\section*{Shot-noise roughening limited by surface diffusion}

Atoms arrive at a growing surface at random places and times, which roughens it. Surface diffusion, driven by the surface energy, smooths it. This guide derives the mean-square roughness that results when growth starts from a flat surface. At each \textbf{Predict} prompt, stop and write down your answer before reading on.

\subsection*{1. Premises and conventions}

The height $h(\mathbf x,t)$ is measured along the mean surface normal, with $\mathbf x=(x,y)$. The premises are these.

\begin{itemize}
\item The surface is a square of side $L$ with periodic boundaries, and $h(\mathbf x,0)=0$. The limit $L\to\infty$ is taken at fixed $t$.
\item $R$ is the mean growth rate, a length per time. Each incorporated atom adds the same volume $\Omega$.
\item Incorporation events are independent, with a uniform mean rate $R/\Omega$ per area. They are the sole source of noise.
\item Slopes are small, the surface energy per area $\gamma$ is constant, and relaxation takes place by surface diffusion.
\item Film and substrate have the same composition and the same relaxed lattice parameter, so there is no misfit-strain term.
\end{itemize}

Angle brackets denote the average over many realisations of the noise. An overbar denotes the average over the surface. The roughness $w$ is defined by
\begin{equation}
w^2=\left\langle\overline{(h-\bar h)^2}\right\rangle .
\label{eq:def}
\end{equation}

\subsection*{2. The smoothing term}

For small slopes the surface energy is
\begin{equation}
E=\gamma\int\left(1+\tfrac12|\nabla h|^2\right)d^2x .
\end{equation}
Change $h$ by $\delta h$ and integrate by parts. The periodic boundaries leave no edge term, so $\delta E=-\gamma\int(\nabla^2h)\,\delta h\,d^2x$. One added atom contributes $\int\delta h\,d^2x=\Omega$, and its excess chemical potential is therefore
\begin{equation}
\mu=-\gamma\Omega\nabla^2h .
\end{equation}

\textbf{Predict.} Take a sinusoidal ripple $h=h_0\cos kx$ with $h_0>0$. Do atoms leave its crests or collect there?

For this ripple $\mu=\gamma\Omega k^2h$, which is highest at the crests. Atoms drift towards lower $\mu$, so they leave the crests. Let $\nu$ be the constant number of mobile atoms per area and $D$ their diffusion coefficient. The Einstein relation gives them the mobility $D/(k_BT)$, so the atom current per length is
\begin{equation}
\mathbf j=-\frac{\nu D}{k_BT}\nabla\mu
=\frac{\nu D\gamma\Omega}{k_BT}\nabla\nabla^2h .
\end{equation}
Conservation of volume gives the contribution $-\Omega\nabla\cdot\mathbf j$ to $\partial h/\partial t$. Adding the mean deposition and its fluctuation $\eta$ gives
\begin{equation}
\frac{\partial h}{\partial t}=R-K\nabla^4h+\eta(\mathbf x,t),
\qquad K=\frac{\nu D\gamma\Omega^2}{k_BT}.
\label{eq:motion}
\end{equation}
The coefficient $K$ has the dimension length$^4$/time.

\subsection*{3. The strength of the noise}

Consider a patch of area $A$ during a time $\Delta t$. The number $N$ of atoms incorporated there has a Poisson distribution with mean $RA\Delta t/\Omega$.

\textbf{Predict.} What is the variance of the deposited height, averaged over the patch?

The variance of a Poisson variable equals its mean. The averaged height is $\Omega N/A$, so
\begin{equation}
\operatorname{Var}\left(\frac{\Omega N}{A}\right)
=\frac{\Omega^2}{A^2}\,\frac{RA\Delta t}{\Omega}
=\frac{\Omega R\,\Delta t}{A}.
\label{eq:poisson}
\end{equation}
Events in separate patches or separate time intervals are independent. The covariance of $\eta$ is therefore a constant $C$ times delta functions in space and time. Integrating such a noise over $\Delta t$ and averaging it over $A$ gives the variance $C\Delta t/A$. Comparison with \eqref{eq:poisson} gives $C=\Omega R$:
\begin{equation}
\langle\eta\rangle=0,\qquad
\langle\eta(\mathbf x,t)\eta(\mathbf x',t')\rangle
=\Omega R\,\delta^2(\mathbf x-\mathbf x')\,\delta(t-t').
\label{eq:noise}
\end{equation}

\subsection*{4. One mode at a time}

Expand the height in plane waves:
\begin{equation}
h=\sum_{\mathbf q}a_{\mathbf q}(t)e^{i\mathbf q\cdot\mathbf x},\qquad
a_{\mathbf q}=\frac1{L^2}\int h\,e^{-i\mathbf q\cdot\mathbf x}d^2x,\qquad
\mathbf q=\frac{2\pi}{L}(m,n),
\end{equation}
with integers $m,n$. Define $\eta_{\mathbf q}$ from $\eta$ in the same way. The constant $R$ enters the mode $\mathbf q=0$, which is the mean height $\bar h$. For every other mode, with $q=|\mathbf q|$,
\begin{equation}
\dot a_{\mathbf q}=-Kq^4a_{\mathbf q}+\eta_{\mathbf q},
\qquad
\langle\eta_{\mathbf q}(t)\eta_{\mathbf q}^*(t')\rangle
=\frac{\Omega R}{L^2}\delta(t-t').
\label{eq:mode}
\end{equation}
The factor $1/L^2$ arises because the two transforms supply $1/L^4$, while the double integral over the spatial delta function supplies $L^2$.

\textbf{Predict.} Solve for $a_{\mathbf q}(t)$ from a flat start. What exponent appears in its mean square?

The integrating factor $e^{Kq^4t}$ and $a_{\mathbf q}(0)=0$ give
\begin{equation}
a_{\mathbf q}(t)=\int_0^t e^{-Kq^4(t-s)}\eta_{\mathbf q}(s)\,ds .
\end{equation}
Multiply by the complex conjugate and average. The delta function in \eqref{eq:mode} makes the two times equal, so the exponent doubles. With $\tau=t-s$,
\begin{equation}
\langle|a_{\mathbf q}|^2\rangle=\frac{\Omega R}{L^2}f(q),\qquad
f(q)=\int_0^t e^{-2Kq^4\tau}d\tau
=\frac{1-e^{-2Kq^4t}}{2Kq^4}.
\label{eq:spectrum}
\end{equation}
The last form applies for $q>0$, and the integral gives $f(0)=t$. Two limits follow. For $2Kq^4t\ll1$, $f\simeq t$ and the mode still grows as if there were no diffusion. For $2Kq^4t\gg1$, $f\simeq1/(2Kq^4)$ and the mode is stationary. The crossover lies at $q\ell=1$, where
\begin{equation}
\ell=(2Kt)^{1/4}.
\label{eq:ell}
\end{equation}

The full $f$ is compared with its two limits, $t$ and $1/(2Kq^4)$, in a plot of $f/t$ against $q\ell$, which has the same form for every $K$ and $t$. The full curve approaches the no-diffusion limit at small $q\ell$ and the stationary limit at large $q\ell$. At $q\ell=1$, where the two limits meet, it lies below both, at $f/t=$ 0.632.

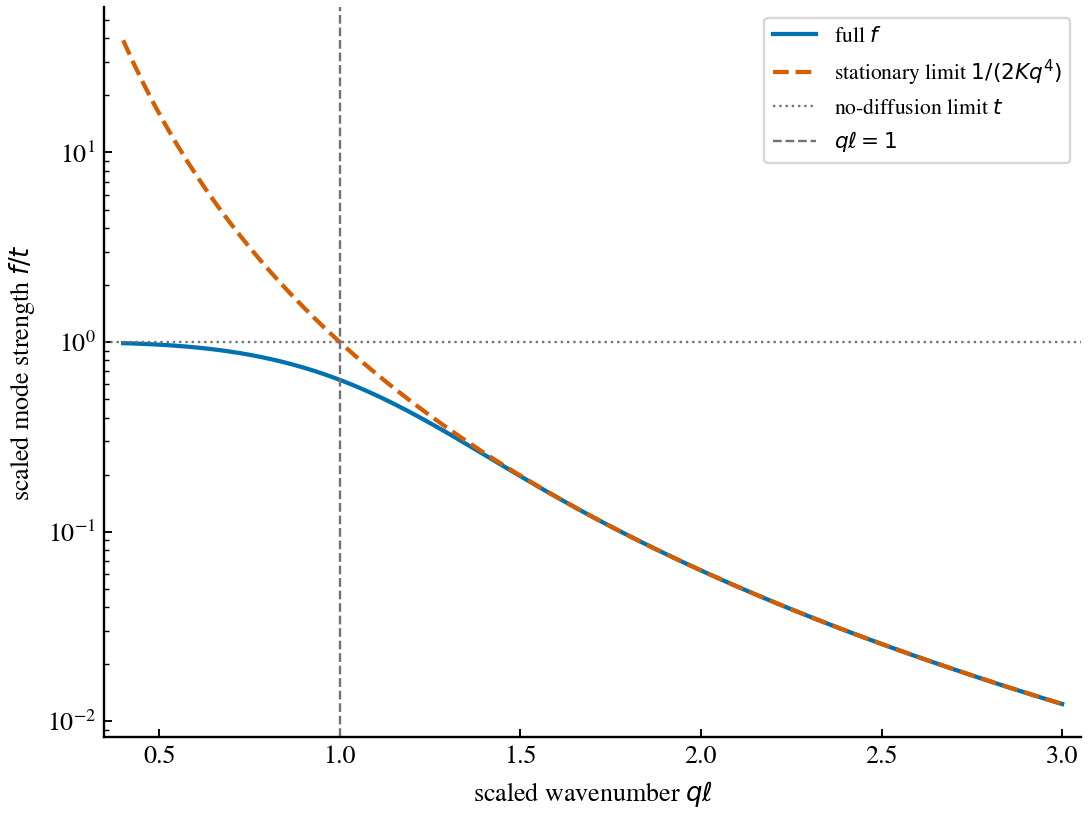

\subsection*{5. From a sum to an integral}

The plane waves are orthogonal. Removing $\bar h$ in \eqref{eq:def} removes the mode $\mathbf q=0$, so for the finite square
\begin{equation}
w_L^2=\frac{\Omega R}{L^2}\sum_{\mathbf q\ne0}f(q).
\label{eq:sum}
\end{equation}
Each mode occupies the area $(2\pi/L)^2$ in the $\mathbf q$ plane. The candidate for the large-surface limit is therefore
\begin{equation}
w^2=\Omega R\int\frac{d^2q}{(2\pi)^2}f(q)
=\frac{\Omega R}{2\pi}\int_0^\infty q\,f(q)\,dq .
\label{eq:integral}
\end{equation}

To justify the replacement, note that $f$ decreases as $|m|$ or $|n|$ increases. In one quadrant, the sum over $m,n\ge1$ therefore lies below the corresponding integral, and the sum over $m,n\ge0$ lies above it. By symmetry, the sum over all $\mathbf q\ne0$ is four times the sum over $m\ge1$, $n\ge0$. It can thus differ from the full integral by at most four times the terms on one half-axis, including the origin:
\begin{equation}
|w_L^2-w^2|\le\frac{4\Omega R}{L^2}
\left[t+\sum_{n\ge1}f\left(\frac{2\pi n}{L}\right)\right]
\le\frac{4\Omega R}{L^2}
\left[t+\frac{L}{2\pi}\int_0^\infty f\,dq\right].
\label{eq:bound}
\end{equation}
The remaining integral is finite. Since $\int_0^\infty e^{-bq^4}dq=\Gamma(5/4)\,b^{-1/4}$,
\begin{equation}
\int_0^\infty f\,dq
=\Gamma(5/4)\int_0^t(2\tau K)^{-1/4}d\tau
=\frac43\,\Gamma(5/4)\,\frac{t}{\ell}.
\label{eq:axis}
\end{equation}
At fixed $t$ the right side of \eqref{eq:bound} tends to zero as $L\to\infty$, which proves \eqref{eq:integral}.

\subsection*{6. The roughness integral}

\textbf{Predict.} Before integrating, use the two limits of $f$ to find the power of $t$ in $w^2$.

Substituting $q=u/\ell$ turns $f$ into $t$ times a function of $u$, and $q\,dq$ into $u\,du/\ell^2$. Hence $w^2\propto t/\ell^2\propto t^{1/2}$. The prefactor remains to be found.

Insert the time-integral form of $f$ into \eqref{eq:integral}. The integrand is nonnegative, so Tonelli's theorem permits the $q$ integral to be done first. With $v=q^2$,
\begin{equation}
\int_0^\infty q\,e^{-2Kq^4\tau}dq
=\frac12\int_0^\infty e^{-2\tau Kv^2}dv
=\frac14\sqrt{\frac{\pi}{2\tau K}} .
\label{eq:gauss}
\end{equation}

\textbf{Predict.} The result diverges at $\tau=0$. Does the time integral survive?

It does, because $\int_0^t\tau^{-1/2}d\tau=2\sqrt t$. Therefore
\begin{equation}
w^2=\frac{\Omega R}{2\pi}\int_0^t\frac14\sqrt{\frac{\pi}{2\tau K}}\,d\tau
=\frac{\Omega R}{4}\sqrt{\frac{t}{2\pi K}},
\end{equation}
or, in an equivalent form,
\begin{equation}
\boxed{\,w^2=\frac{\Omega R}{2}\sqrt{\frac{t}{8\pi K}},\qquad w\propto t^{1/4}.\,}
\label{eq:result}
\end{equation}
The dimensions agree: $\Omega R$ is length$^4$/time and $\sqrt{t/K}$ is time/length$^2$, so $w^2$ is a length squared.

\subsection*{7. Using the result}

\textbf{Predict.} At fixed film thickness $H=Rt$ and fixed $K$, does slower growth give a smoother surface?

Substitute $t=H/R$ in \eqref{eq:result}:
\begin{equation}
w^2=\frac{\Omega}{2}\sqrt{\frac{RH}{8\pi K}} .
\end{equation}
Thus $w\propto R^{1/4}$, and slower growth gives a smoother surface. Reducing the rate by a factor of 16 halves $w$.

Two ratios show when a finite surface and a shortest wavelength matter. In terms of $\ell$, \eqref{eq:result} reads $w^2=\Omega Rt/(4\sqrt\pi\,\ell^2)$. Dividing \eqref{eq:bound} by this and using \eqref{eq:axis} gives
\begin{equation}
\frac{|w_L^2-w^2|}{w^2}\le
\frac{32\,\Gamma(5/4)}{3\sqrt\pi}\,\frac{\ell}{L}
+16\sqrt\pi\left(\frac{\ell}{L}\right)^2 .
\label{eq:relative}
\end{equation}
A large surface is therefore one with $L\gg\ell$. Next, let $q_c$ be the largest wavenumber retained. Since $f\le1/(2Kq^4)$, the modes beyond $q_c$ contribute at most $\Omega R/(8\pi Kq_c^2)$ to \eqref{eq:integral}. Their share of $w^2$ is at most
\begin{equation}
\frac{1}{\sqrt\pi\,(q_c\ell)^2}.
\label{eq:cut}
\end{equation}

The small-slope premise can be checked too. Each mode contributes $q^2\langle|a_{\mathbf q}|^2\rangle$ to the mean-square slope. For the modes up to $q_c$ on a large surface, with $u=q\ell$,
\begin{equation}
\left\langle|\nabla h|^2\right\rangle
=\frac{\Omega R}{4\pi K}\int_0^{q_c\ell}\frac{1-e^{-u^4}}{u}\,du .
\label{eq:slope}
\end{equation}

\subsection*{8. Numerical illustration: relaxed SiGe homoepitaxy}

Take a model film of Si$_{0.7}$Ge$_{0.3}$ grown on a relaxed substrate of the same composition at 500 $^\circ$C, that is, $T=$ 773.15 K. The growth rate is $R=$ 0.1 nm/s and the thickness is $H=$ 100 nm. The material parameters are assumed:

\begin{itemize}
\item atomic volume $\Omega=$ 0.02 nm$^3$;
\item surface energy $\gamma=$ 1 J/m$^2$;
\item mobile-atom diffusion coefficient $D=$ 10000 nm$^2$/s;
\item mobile-atom density $\nu=$ 0.0001 per nm$^2$.
\end{itemize}

The growth time is $t=H/R=$ 1000 s. Equation \eqref{eq:motion} gives $K=$ 0.0375 nm$^4$/s, and \eqref{eq:ell} gives $\ell=$ 2.94 nm.

\textbf{Predict.} Insert these values in \eqref{eq:result}, and remember the final square root.

The result is
\begin{equation}
w^2=0.0326\ \mathrm{nm^2},\qquad
w=0.181\ \mathrm{nm}.
\end{equation}

For an assumed side $L=$ 10000 nm, the bound \eqref{eq:relative} is 0.00161. For an assumed shortest wavelength of 0.8 nm, $q_c=2\pi/\lambda_c$ with $\lambda_c$ equal to that wavelength, and the bound \eqref{eq:cut} is 0.00106. Each bound is below one hundredth of $w^2$. The mean-square slope from \eqref{eq:slope} is 0.0140, less than one twentieth, which agrees with the small-slope premise. These values belong to the model with its assumed parameters.